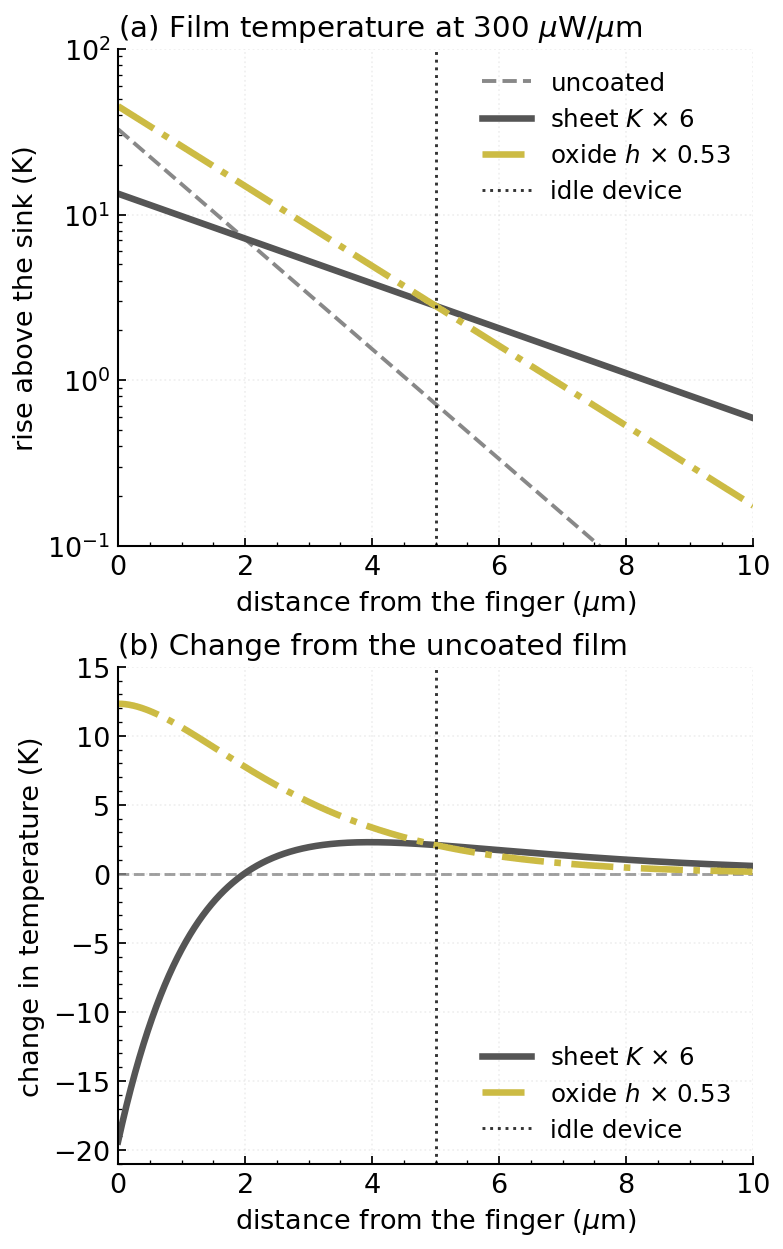

> **Question:** My idle device sits 5 µm from a powered transistor finger on a silicon-on-insulator chip. After we coated the film with aluminium nitride, its rise above the sink went from 0.7 K to 2.8 K. Either the coating spreads heat sideways, or the process has damaged the oxide underneath. Can I get a decision out of these curves?

**Reply:** Yes, but not from the thermometer you have. Follow the dotted line in (a): the dark and yellow curves meet on it. The oxide loss was chosen to make them meet there, so repeating the 5 µm measurement more precisely won't help. You need a second position.

**Where to put it**

Look at the signs in (b). If your finger can report its own temperature, use that: a better sheet cools it, a poorer oxide heats it, and the gap between the predictions is widest there.

If it can't, put a second idle thermometer 2 µm from the finger, where the dark curve crosses zero. The sheet explanation predicts no change at that spot. The height of the yellow curve directly above is your signal, so read it off before you choose a sensor.

The zero crossing has a physical reason. In steady state, all the finger's heat must leave through the oxide. With the oxide unchanged, a better sheet can only redistribute the temperature rise: cooler near the finger, warmer farther out. A poorer oxide needs a larger total rise to pass the same heat, and here it warms the film at every distance.

Sensor placement matters, but not fatally. Near 2 µm both curves in (b) change by roughly 3 K per µm. If the sensor is 0.2 µm off, each prediction shifts by about 0.6 K, less than a tenth of the signal. Moving outward is a worse choice: at 8 µm the two explanations differ by only about 0.6 K in total.

**If the answer is "a bit of both"**

Two temperatures after coating, $T_2$ at 2 µm and $T_5$ at 5 µm, give you both unknowns: the sheet conductance $K$ and the oxide conductance per area $h$. The curves in (a) are straight on a logarithmic axis, so the decay length is

$$\lambda=\sqrt{K/h}=\frac{3\ \mu\text{m}}{\ln(T_2/T_5)} .$$

Extrapolate to the finger with $A=T_2\,e^{2\,\mu\text{m}/\lambda}$. Then, for power $p$ per length of finger,

$$K=\frac{p\lambda}{2A},\qquad h=\frac{p}{2A\lambda}.$$

Test this on the dark curve, with 7.2 K and 2.8 K:

- $\lambda=3/\ln(7.2/2.8)\approx3.18$ µm
- $A\approx13.5$ K
- with $p=300$ µW/µm, $K\approx35$ µW/K and $h\approx3.5$ µW/(µm² K)

The uncoated film has $K=6$ and $h=3.5$ in the same units, so this result blames the sheet alone. Run the yellow pair through the same steps and you should find $K$ almost untouched and $h$ roughly halved.

**Before you trust it on a real chip**

These curves come from a thin-sheet heat-flow model with a very long finger and an ideal sink directly under the oxide. Adding a 300 µm silicon substrate to the calculation raises the 5 µm temperature by about 3 K both with and without the coating, yet the coating still warms that spot by about 2 K. That background would spoil the ratio $T_2/T_5$, so include the substrate in the model before fitting $K$ and $h$, and recalculate where the zero crossing falls.

For the decision itself, compare *changes*: measure at 2 µm before and after coating, at the same finger power. Little change there, together with your 2 K of warming at 5 µm, points to the sheet. A change close to the yellow curve points to the oxide. Anything clearly between the two calls for the fit.